# The Bunker–Moss effective Hamiltonian for an isolated Σ state

The nuclear kinetic energy of a diatomic molecule couples each Born–Oppenheimer electronic state to the others. For a Σ state separated from the rest by an energy gap, a unitary (Van Vleck) transformation removes this coupling order by order in the inverse nuclear mass. Through second order the result is a single radial equation with two corrections to the potential and two corrections to the mass, one for vibration and one for rotation. This page derives that equation, checks it on a solvable model and evaluates the mass corrections for a model of H₂⁺ and D₂⁺.

## Premises and conventions

1. **Hamiltonian.** Two nuclei of masses $M_1$ and $M_2$ and electrons of mass $m$ interact through Coulomb forces. The treatment is nonrelativistic, without external fields or spin-dependent terms. We write $M=M_1+M_2$ and $\mu=M_1M_2/M$, both formed from bare nuclear masses.
2. **Angular momenta.** These are measured in units of $\hbar$. $\mathbf L$ is the electronic orbital angular momentum about the nuclear centre of mass, $\mathbf N$ is that of the nuclear rotation, and $\mathbf J=\mathbf N+\mathbf L$. For a $^1\Sigma$ state, $\mathbf J$ is the total angular momentum apart from nuclear spin. Since spin does not enter the Hamiltonian, the derivation also holds for a $^2\Sigma$ state, with $\mathbf J$ the total orbital angular momentum.
3. **Isolation.** The state of interest, labelled $0$, is a Σ state with clamped-nuclei energy $V(R)=E_0(R)$ at internuclear distance $R$. On the interval of $R$ considered, the gaps $\Delta_n=E_n-E_0$ to all other states stay bounded away from zero.
4. **Regularity.** The electronic eigenfunctions are complete, orthonormal and smooth in $R$, and the Σ functions are chosen real. Sums over states include the continuum and are taken to converge and to be differentiable term by term. Radial functions vanish at the ends of the interval, so that integration by parts leaves no boundary terms.
5. **Ordering.** We expand formally in $1/\mu$ at fixed $M_1/M_2$ and fixed $J$, counting derivatives with respect to $R$ as of order zero. Terms through $\mu^{-2}$ are kept.

We use the abbreviations

$$
\kappa=\frac{\hbar^2}{2\mu},\qquad B(R)=\frac{\kappa}{R^2},\qquad P=-i\hbar\,\partial .
$$

The symbol $\partial$ means $d/dR$ acting on everything to its right, so that $\partial^\dagger=-\partial$ with the measure $dR$. A prime on a function denotes the derivative of that function alone. The symbol $\partial_R$ denotes differentiation of an electronic function at fixed electron coordinates.

## Step 1. Removing the centre of mass

Let $\mathbf R$ point from nucleus 1 to nucleus 2, and measure the electron positions $\mathbf r_i$ from the nuclear centre of mass. Call the conjugate momenta $\mathbf P_R$ and $\mathbf p_i$. For a molecule with zero total momentum, the chain rule gives the laboratory momentum of electron $i$ as $\mathbf p_i$ and those of the nuclei as

$$
\mathbf P_1=-\mathbf P_R-\frac{M_1}{M}\sum_i\mathbf p_i,\qquad
\mathbf P_2=\mathbf P_R-\frac{M_2}{M}\sum_i\mathbf p_i .
$$

In $\mathbf P_1^2/2M_1+\mathbf P_2^2/2M_2$ the cross terms cancel, which leaves

$$
H=H_e+\frac{\mathbf P_R^2}{2\mu}+K,\qquad K=\frac{1}{2M}\Big(\sum_i\mathbf p_i\Big)^2 . \tag{1}
$$

Here $H_e$ contains the electronic kinetic energy with mass $m$ and all Coulomb terms, including the nuclear repulsion. Its eigenfunctions $\phi_n=|n\rangle$ obey $H_e\phi_n=E_n(R)\phi_n$. At fixed $M_1/M_2$, the operator $H_e$ is independent of $\mu$, and the other two terms of (1) are proportional to $1/\mu$. They form the perturbation.

## Step 2. The coupled radial equations

Take a molecule-fixed frame with its $z$ axis along $\mathbf R$. The nuclear rotation has no component along this axis, so $J_z=L_z=\Lambda$. Expand a state of given $J$ and laboratory projection $M_J$ as

$$
\Psi=\frac1R\sum_n\chi_n(R)\,\phi_n(\mathbf r;R)\,|J\Lambda_nM_J\rangle ,
$$

where $|J\Lambda M_J\rangle$ are normalized symmetric-top functions. On $R\Psi$ the operator $\mathbf P_R^2/2\mu$ acts as $-\kappa\partial^2+B\mathbf N^2$, with

$$
\mathbf N^2=(\mathbf J-\mathbf L)^2=J(J+1)-\Lambda^2+L_x^2+L_y^2-(J_+L_-+J_-L_+). \tag{2}
$$

The ladder operators are $L_\pm=L_x\pm iL_y$ and $J_\pm=J_x\pm iJ_y$. The first pair acts on the electronic functions and the second on the symmetric-top functions. Molecule-fixed components of $\mathbf J$ obey commutation rules of reversed sign, so $J_-$ raises $\Lambda$. We choose phases such that $J_\mp|J,0,M_J\rangle=\sqrt{J(J+1)}\,|J,\pm1,M_J\rangle$.

Projecting the Schrödinger equation on each product of an electronic and a rotational function gives

$$
E_n\chi_n+\sum_l T_{nl}\chi_l=E\chi_n .
$$

Each $T_{nl}$ is an operator in $R$ proportional to $1/\mu$, and Hermiticity requires $T_{0n}=T_{n0}^\dagger$. We now work out the column $T_{n0}$.

**Σ states.** The operators $\partial_R$, $L_x^2+L_y^2$ and $K$ commute with $L_z$, so they connect state $0$ to Σ states. The product rule gives

$$
\partial^2(\chi\phi_0)=\chi''\phi_0+2\chi'\,\partial_R\phi_0+\chi\,\partial_R^2\phi_0 .
$$

Define the real functions

$$
d_n=\langle n|\partial_R|0\rangle,\qquad
u_n=\langle n|-\kappa\partial_R^2+B(L_x^2+L_y^2)+K|0\rangle .
$$

The coupling to another Σ state is then

$$
T_{n0}=-2\kappa d_n\,\partial+u_n . \tag{3}
$$

**The diagonal element.** Differentiating $\langle0|0\rangle=1$ once gives $d_0=0$. Differentiating again gives $\langle0|\partial_R^2|0\rangle=-\langle\partial_R\phi_0|\partial_R\phi_0\rangle$. Hence

$$
T_{00}=-\kappa\partial^2+BJ(J+1)+V_{\rm ad},
$$

$$
V_{\rm ad}=u_0=\kappa\langle\partial_R\phi_0|\partial_R\phi_0\rangle+B\langle0|L_x^2+L_y^2|0\rangle+\langle0|K|0\rangle . \tag{4}
$$

The adiabatic correction $V_{\rm ad}$ is a sum of three non-negative terms. The operator $V+T_{00}$ is called the adiabatic Hamiltonian.

**Π states.** The last term of (2) changes $\Lambda$ by one unit. For a state with $\Lambda_n=\pm1$, the relation $L_x=(L_++L_-)/2$ gives $\langle n|L_\pm|0\rangle=2\langle n|L_x|0\rangle$, and therefore

$$
T_{n0}=-2B\sqrt{J(J+1)}\,\langle n|L_x|0\rangle . \tag{5}
$$

This coupling is a function of $R$ and contains no derivative. No term of the Hamiltonian changes $\Lambda$ by more than one unit, so $T_{n0}=0$ for $|\Lambda_n|\ge2$.

## Step 3. The Van Vleck transformation

Write the matrix of radial operators as $\mathsf H=\mathsf E+\mathsf T_d+\mathsf T_c$. The matrix $\mathsf E$ is diagonal, with entries $E_n(R)$. The block-diagonal part $\mathsf T_d$ contains $T_{00}$ and all $T_{nl}$ with both indices different from $0$. The off-diagonal part $\mathsf T_c$ contains $T_{n0}$ and $T_{0n}$ for $n\ne0$. By block multiplication, the commutator of a block-diagonal with an off-diagonal operator is off-diagonal, and the commutator of two off-diagonal operators is block-diagonal.

Let $\mathsf S=\mathsf S^{(1)}+\mathsf S^{(2)}$ be anti-Hermitian and off-diagonal, with parts of order $\mu^{-1}$ and $\mu^{-2}$. Then $e^{\mathsf S}$ is unitary, and the transformed Hamiltonian

$$
e^{-\mathsf S}\mathsf He^{\mathsf S}=\mathsf H+[\mathsf H,\mathsf S]+\tfrac12[[\mathsf H,\mathsf S],\mathsf S]+\dots
$$

has the same spectrum as $\mathsf H$. Its first-order part is $\mathsf T_d+\mathsf T_c+[\mathsf E,\mathsf S^{(1)}]$. This is block-diagonal if

$$
[\mathsf E,\mathsf S^{(1)}]=-\mathsf T_c . \tag{6}
$$

With (6), the double commutator contributes $-\tfrac12[\mathsf T_c,\mathsf S^{(1)}]$, and the second-order part becomes

$$
\tfrac12[\mathsf T_c,\mathsf S^{(1)}]+\Big([\mathsf T_d,\mathsf S^{(1)}]+[\mathsf E,\mathsf S^{(2)}]\Big).
$$

The terms in parentheses are off-diagonal. We choose $\mathsf S^{(2)}$ so that they cancel; it then makes no contribution to the $00$ element at this order.

Write $S_n$ for the element $\mathsf S^{(1)}_{n0}$. Anti-Hermiticity gives $\mathsf S^{(1)}_{0n}=-S_n^\dagger$, so the decoupled $00$ element is

$$
H_{\rm eff}=V+T_{00}+\tfrac12\sum_{n\ne0}\big(T_{n0}^\dagger S_n+S_n^\dagger T_{n0}\big). \tag{7}
$$

If $\chi$ is an eigenfunction of $H_{\rm eff}$, transforming back shows that the molecular state contains electronic state $n$ with the first-order amplitude $\chi_n=S_n\chi$.

## Step 4. Solving for the generator

The $n0$ element of (6) reads

$$
E_nS_n-S_nV=-T_{n0}. \tag{8}
$$

The order of the factors matters, because $V$ depends on $R$ and $S_n$ can contain $\partial$.

For a Π state, $T_{n0}$ is a function and commutes with $V$. The solution is $S_n=-T_{n0}/\Delta_n$.

For a Σ state, write (3) as $T_{n0}=a_n\partial+u_n$ with $a_n=-2\kappa d_n$, and try $S_n=s_n\partial+t_n$ with real functions $s_n$ and $t_n$. Since $\partial V=V\partial+V'$, equation (8) becomes

$$
\Delta_ns_n\,\partial+\Delta_nt_n-s_nV'=-a_n\partial-u_n .
$$

Comparing the coefficients of $\partial$, and then the remaining functions, gives

$$
s_n=-\frac{a_n}{\Delta_n},\qquad t_n=-\frac{u_n}{\Delta_n}-\frac{a_nV'}{\Delta_n^2}. \tag{9}
$$

Premise 3 keeps these denominators away from zero. The equation for $\mathsf S^{(2)}$ has the same left side as (8) and a differential operator of finite order on the right. It is solved in the same way, from the highest derivative downward, which justifies the choice made in Step 3.

## Step 5. The second-order terms

**Rotation.** Each Π state contributes $-|T_{n0}|^2/\Delta_n$ to (7). With (5), the Π states together give

$$
-4B^2J(J+1)\sum_{n\in\Pi}\frac{|\langle n|L_x|0\rangle|^2}{\Delta_n}\equiv\alpha\,BJ(J+1). \tag{10}
$$

This has the form of the centrifugal term and defines the function $\alpha(R)$.

**Vibration.** Consider one Σ state and drop its index. The adjoints are $T^\dagger=-\partial a+u$ and $S^\dagger=-\partial s+t$, so

$$
T^\dagger S=-\partial\,as\,\partial-\partial\,at+us\,\partial+ut,
$$

$$
S^\dagger T=-\partial\,as\,\partial-\partial\,us+at\,\partial+ut .
$$

For any function $g$, the operator $-\partial g+g\partial$ is multiplication by $-g'$. The terms with a single $\partial$ therefore combine into functions:

$$
\tfrac12\big(T^\dagger S+S^\dagger T\big)=-\partial\,as\,\partial+ut-\tfrac12(at+us)'.
$$

Inserting (9) turns the right side into

$$
\partial\,\frac{a^2}{\Delta}\,\partial-\frac{u^2}{\Delta}-\frac{auV'}{\Delta^2}+\left(\frac{au}{\Delta}+\frac{a^2V'}{2\Delta^2}\right)'. \tag{11}
$$

Now restore $a_n=-2\kappa d_n$ and sum over the Σ states. The first term of (11) becomes $-\kappa\,\partial\beta\,\partial=P\beta P/2\mu$, with $\beta=-4\kappa\sum_n d_n^2/\Delta_n$. The other terms contain neither $\partial$ nor $J$, so they add up to a potential $\delta V(R)$.

## The result

Collecting (4), (10) and (11) in (7) gives the Bunker–Moss Hamiltonian:

$$
\boxed{H_{\rm eff}=\frac{P\,[1+\beta(R)]\,P}{2\mu}+[1+\alpha(R)]\,B(R)\,J(J+1)+V+V_{\rm ad}+\delta V} \tag{12}
$$

The adiabatic correction is given by (4), and the three non-adiabatic functions are

$$
\beta=-\frac{2\hbar^2}{\mu}\sum_{n\in\Sigma,\;n\ne0}\frac{|\langle n|\partial_R|0\rangle|^2}{E_n-E_0},\qquad
\alpha=-4B\sum_{n\in\Pi}\frac{|\langle n|L_x|0\rangle|^2}{E_n-E_0}, \tag{13}
$$

$$
\delta V=\sum_{n\in\Sigma,\;n\ne0}\left[-\frac{u_n^2}{\Delta_n}+\frac{2\kappa d_nu_nV'}{\Delta_n^2}+\left(\frac{2\kappa^2d_n^2V'}{\Delta_n^2}-\frac{2\kappa d_nu_n}{\Delta_n}\right)'\,\right]. \tag{14}
$$

The sum for $\alpha$ counts the components $\Lambda=+1$ and $\Lambda=-1$ of each Π level separately. Equation (12) holds through order $\mu^{-2}$ under premises 1 to 5. It is Hermitian with the measure $dR$, because the real function $1+\beta$ stands between the two factors of $P$.

## Consequences

**Effective masses.** To the order kept, (12) describes vibration with the reduced mass $\mu(1-\beta)$ and rotation with the reduced mass $\mu(1-\alpha)$. For an electronic ground state all gaps are positive, so $\beta\le0$ and $\alpha\le0$. Both effective masses are then at least as large as the nuclear reduced mass.

**Isotope scaling.** For two identical nuclei, the origin of the electron coordinates is the bond midpoint and $M=4\mu$. The electronic functions are then the same for every such isotopologue. It follows that $V_{\rm ad}$, $\alpha$ and $\beta$ scale as $\mu^{-1}$ and $\delta V$ as $\mu^{-2}$. The added masses $-\mu\beta$ and $-\mu\alpha$ are independent of the isotope.

**Level shifts.** Let $V$ have a minimum at $R_e$ with force constant $k>0$, and put $\omega=\sqrt{k/\mu}$ and $B_e=B(R_e)$. First-order perturbation theory gives the shift of the level $(v,J)$ from its adiabatic value as

$$
\delta E_{vJ}=\frac{\langle P\beta P\rangle}{2\mu}+J(J+1)\langle\alpha B\rangle+\langle\delta V\rangle .
$$

For large $\mu$ at fixed $v$ and $J$, the radial function tends to a harmonic-oscillator function whose width scales as $\mu^{-1/4}$. In the leading order of each term, the functions of $R$ can thus be evaluated at $R_e$. The virial theorem gives $\langle P^2\rangle/2\mu=\tfrac12\hbar\omega(v+\tfrac12)$.

The first term is therefore of order $\mu^{-3/2}$ and carries the leading dependence on $v$, since the other two are of order $\mu^{-2}$. The centrifugal potential changes the position and curvature of the minimum by relative amounts of order $\mu^{-1}$, so the first term depends on $J$ from order $\mu^{-5/2}$ onward. The leading dependence on $J$ comes from the second term. The non-adiabatic shifts of the harmonic frequency and the rotational constant are, in leading order,

$$
\delta\omega=\tfrac12\beta(R_e)\,\omega,\qquad \delta B_e=\alpha(R_e)\,B_e . \tag{15}
$$

## A check on two coupled oscillators

Take a model without rotation in which a light coordinate $x$ is bound harmonically to a heavy coordinate $R$, both ranging over the whole line. In units where $\hbar$, the light mass and its frequency equal one,

$$
H=-\kappa\,\partial^2+\tfrac12kR^2-\tfrac12\frac{\partial^2}{\partial x^2}+\tfrac12(x-R)^2 .
$$

The electronic states are oscillator functions of $x-R$, with $V=\tfrac12+\tfrac12kR^2$ and $\Delta_n=n$. They obey $\partial_R\phi_0=\phi_1/\sqrt2$ and $\partial_R^2\phi_0=-\phi_0/2+\phi_2/\sqrt2$. The nonzero couplings are thus $d_1=1/\sqrt2$ and $u_2=-\kappa/\sqrt2$. Equations (4), (13) and (14) give

$$
V_{\rm ad}=\tfrac12\kappa,\qquad \beta=-2\kappa,\qquad \delta V=\kappa^2\big(k-\tfrac14\big).
$$

The same Hamiltonian can be solved by normal modes. Its frequencies $\Omega_\pm$ satisfy $\Omega^4-[1+2\kappa(1+k)]\Omega^2+2\kappa k=0$, and the levels with the fast mode unexcited are $\tfrac12\Omega_++(v+\tfrac12)\Omega_-$. Expanding the roots gives

$$
\Omega_-^2=2\kappa k(1-2\kappa)+O(\kappa^3),\qquad
\tfrac12\Omega_+=\tfrac12+\tfrac12\kappa+\kappa^2\big(k-\tfrac14\big)+O(\kappa^3).
$$

The slow frequency reproduces the factor $1+\beta$, and the fast zero-point energy reproduces $V_{\rm ad}+\delta V$. The term $\kappa^2k$ comes from the $V'$ in (9), so it tests the operator ordering in (8).

The absolute error of the lowest level, measured from the exact energy $\tfrac12(\Omega_++\Omega_-)$, is plotted against $\kappa$ for three approximations at $k=\tfrac12$. The slopes at small $\kappa$ show that the Born–Oppenheimer Hamiltonian $-\kappa\partial^2+V$ leaves an error of order $\kappa$. Adding $V_{\rm ad}$ reduces it to order $\kappa^{3/2}$, and the Bunker–Moss Hamiltonian (12) reduces it to order $\kappa^{5/2}$.

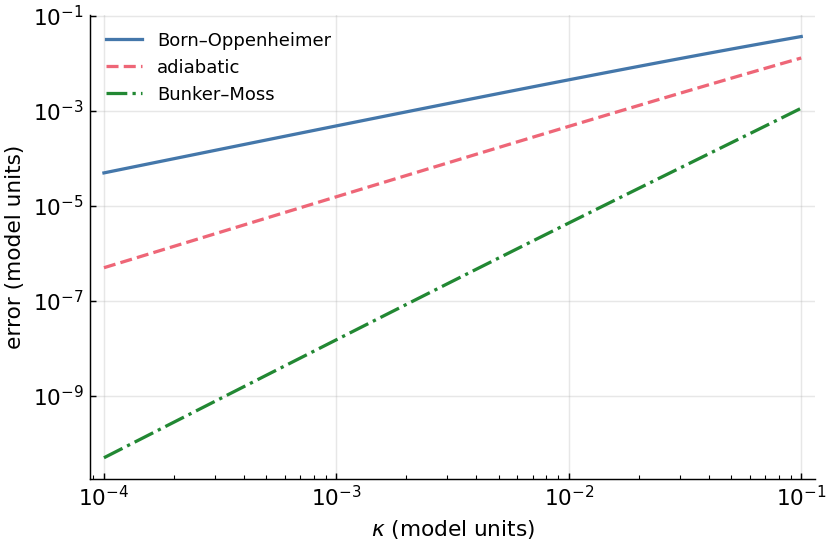

## Bounds on the mass corrections for one electron

For one electron and two identical nuclei, the sums (13) can be bounded using the ground-state function alone. The lowest eigenfunction of a one-electron Schrödinger operator is nondegenerate and can be chosen positive, so it has $\Sigma_g^+$ symmetry. In this section, angular brackets around a function denote its average over $\phi_0^2$.

For a real function $f$ of the electron position, $[f,[H_e,f]]=(\hbar^2/m)|\nabla f|^2$. Taking the ground-state expectation value gives the sum rule

$$
\sum_{n\ne0}\Delta_n|\langle n|f|0\rangle|^2=\frac{\hbar^2}{2m}\langle|\nabla f|^2\rangle .
$$

Let $\psi$ be orthogonal to $\phi_0$. Apply the Cauchy–Schwarz inequality to $\langle f\phi_0|\psi\rangle=\sum_{n\ne0}\langle0|f|n\rangle\langle n|\psi\rangle$, multiplying the first factor by $\sqrt{\Delta_n}$ and dividing the second by it. With the sum rule this yields

$$
\sum_{n\ne0}\frac{|\langle n|\psi\rangle|^2}{\Delta_n}\ge\frac{2m}{\hbar^2}\,\frac{|\langle f\phi_0|\psi\rangle|^2}{\langle|\nabla f|^2\rangle}. \tag{16}
$$

Define the second moments $X(R)=\langle x^2\rangle=\langle y^2\rangle$ and $Z(R)=\langle z^2\rangle$ about the bond midpoint.

For vibration, take $\psi=\partial_R\phi_0$ and $f=c_1(x^2+y^2)+c_2z^2$. Since $\phi_0\,\partial_R\phi_0=\tfrac12\partial_R\phi_0^2$, the overlap is $c_1X'+\tfrac12c_2Z'$, while $\langle|\nabla f|^2\rangle=8c_1^2X+4c_2^2Z$. The right side of (16) is largest for $c_1=X'/X$ and $c_2=Z'/Z$, up to a common factor.

For rotation, take $\psi=L_x\phi_0=-i(y\,\partial_z-z\,\partial_y)\phi_0$ and $f=yz$. Integration by parts gives the overlap $\tfrac i2(X-Z)$, and $\langle|\nabla f|^2\rangle=X+Z$.

The first $\psi$ has Σ symmetry and the second has Π symmetry, so the left sides of (16) are the sums in (13). We obtain

$$
-\beta\ge\frac m\mu\,g_v,\quad g_v=\frac{X'^2}{2X}+\frac{Z'^2}{4Z};\qquad
-\alpha\ge\frac m\mu\,g_r,\quad g_r=\frac{(Z-X)^2}{R^2(X+Z)} . \tag{17}
$$

If the density consists of two equal parts of fixed shape centred on the nuclei, then $X$ and $Z-R^2/4$ are constant, and both $g_v$ and $g_r$ tend to $1/4$ at large $R$. A reduced mass $\mu+m/4$ corresponds to half an electron mass added to each nucleus.

## Numerical illustration: a model of H₂⁺ and D₂⁺

The model rests on two assumptions. First, the inequalities (17) are used as equalities, so that $\beta=-g_vm/\mu$ and $\alpha=-g_rm/\mu$. Second, the ground state is replaced by the variational function

$$
\phi_0\propto e^{-\gamma\xi}\,(1+q\eta^2),\qquad \xi=\frac{r_1+r_2}{R},\quad\eta=\frac{r_1-r_2}{R},
$$

where $r_1$ and $r_2$ are the distances of the electron from the nuclei. The numbers below are those of this model. Lengths are in bohr ($a_0$) and energies in hartree ($E_h$) unless another unit is given.

In these coordinates the volume element is proportional to $(\xi^2-\eta^2)\,d\xi\,d\eta$, and $z=R\xi\eta/2$ and $x^2+y^2=R^2(\xi^2-1)(1-\eta^2)/4$. The electron–nuclear attraction is $-4\xi/[R(\xi^2-\eta^2)]$, and

$$
|\nabla\phi_0|^2=\frac{4}{R^2}\,\frac{(\xi^2-1)(\partial_\xi\phi_0)^2+(1-\eta^2)(\partial_\eta\phi_0)^2}{\xi^2-\eta^2}.
$$

All averages reduce to the integrals

$$
A_j=\int_1^\infty\xi^je^{-2\gamma(\xi-1)}d\xi=\sum_{l=0}^{j}\frac{j!}{(j-l)!\,(2\gamma)^{l+1}},
$$

$$
C_j=\int_{-1}^1\eta^j(1+q\eta^2)^2d\eta=\frac{2}{j+1}+\frac{4q}{j+3}+\frac{2q^2}{j+5}\quad(j\text{ even}).
$$

With the normalization integral $D=A_2C_0-A_0C_2$, the energy including nuclear repulsion is $W=\tau/R^2+w/R$, where

$$
\tau=\frac2D\Big[\gamma^2(A_2-A_0)C_0+\tfrac{16}{15}q^2A_0\Big],\qquad w=1-\frac{4A_1C_0}{D}.
$$

The moments are

$$
Z=\frac{R^2}{4D}(A_4C_2-A_2C_4),\qquad
X=\frac{R^2}{8D}\big[(A_4-A_2)(C_0-C_2)-(A_2-A_0)(C_2-C_4)\big].
$$

The potential $V(R)$ is the minimum of $W$ over $\gamma$ and $q$. At equilibrium $W$ is also stationary in $R$, which gives $R_e=-2\tau/w$ and $W=-w^2/4\tau$. Minimizing this last expression yields $\gamma$ = 1.352 and $q$ = 0.447, with $R_e$ = 1.997 $a_0$ and $V(R_e)$ = −0.6024 $E_h$.

The derivatives $X'$ and $Z'$ include the change of the optimal parameters with $R$. Differentiating the conditions $W_\gamma=W_q=0$, where subscripts denote partial derivatives, gives

$$
W_{\gamma\gamma}\gamma'+W_{\gamma q}q'=-W_{\gamma R},\qquad
W_{\gamma q}\gamma'+W_{qq}q'=-W_{qR}.
$$

At $R_e$ the solution is $\gamma'$ = 0.502 and $q'$ = 0.416 per bohr. The force constant is $k=W_{RR}+W_{\gamma R}\gamma'+W_{qR}q'$ = 0.104 $E_h/a_0^2$. The moments are $X$ = 0.651 $a_0^2$ and $Z$ = 1.12 $a_0^2$, and the chain rule gives $X'$ = 0.209 $a_0$ and $Z'$ = 0.769 $a_0$. Equation (17) then yields $g_v$ = 0.166 and $g_r$ = 0.0313 for both isotopologues.

The nuclear masses are given as 1.007276 amu for the proton and 2.013553 amu for the deuteron, and $\mu$ is half the nuclear mass. With (15), and with energies converted to wavenumbers by dividing by $hc$, the model gives:

| Quantity | H₂⁺ | D₂⁺ |
|---|---|---|
| $\mu/m$ | 918.08 | 1835.2 |
| $\hbar\omega$ (cm⁻¹) | 2330 | 1648 |
| $B_e$ (cm⁻¹) | 30.0 | 15.0 |
| $\beta(R_e)$ | −1.81 × 10⁻⁴ | −9.03 × 10⁻⁵ |
| $\alpha(R_e)$ | −3.41 × 10⁻⁵ | −1.70 × 10⁻⁵ |
| $\hbar\,\delta\omega$ (cm⁻¹) | −0.210 | −0.0744 |
| $\delta B_e$ (cm⁻¹) | −0.00102 | −2.56 × 10⁻⁴ |

Both shifts are negative. The vibrational shift scales as $\mu^{-3/2}$ and is 2.83 times as large in H₂⁺ as in D₂⁺. The rotational shift scales as $\mu^{-2}$, and its ratio is 4.00.

At equilibrium each nucleus of the model carries an added mass of 0.332 $m$ in vibration and 0.0626 $m$ in rotation. Both values lie below the $m/2$ found for two separated halves of the density, and the vibrational one is the larger. Since they differ, no single replacement of $\mu$ in the two kinetic terms of (12) reproduces both corrections.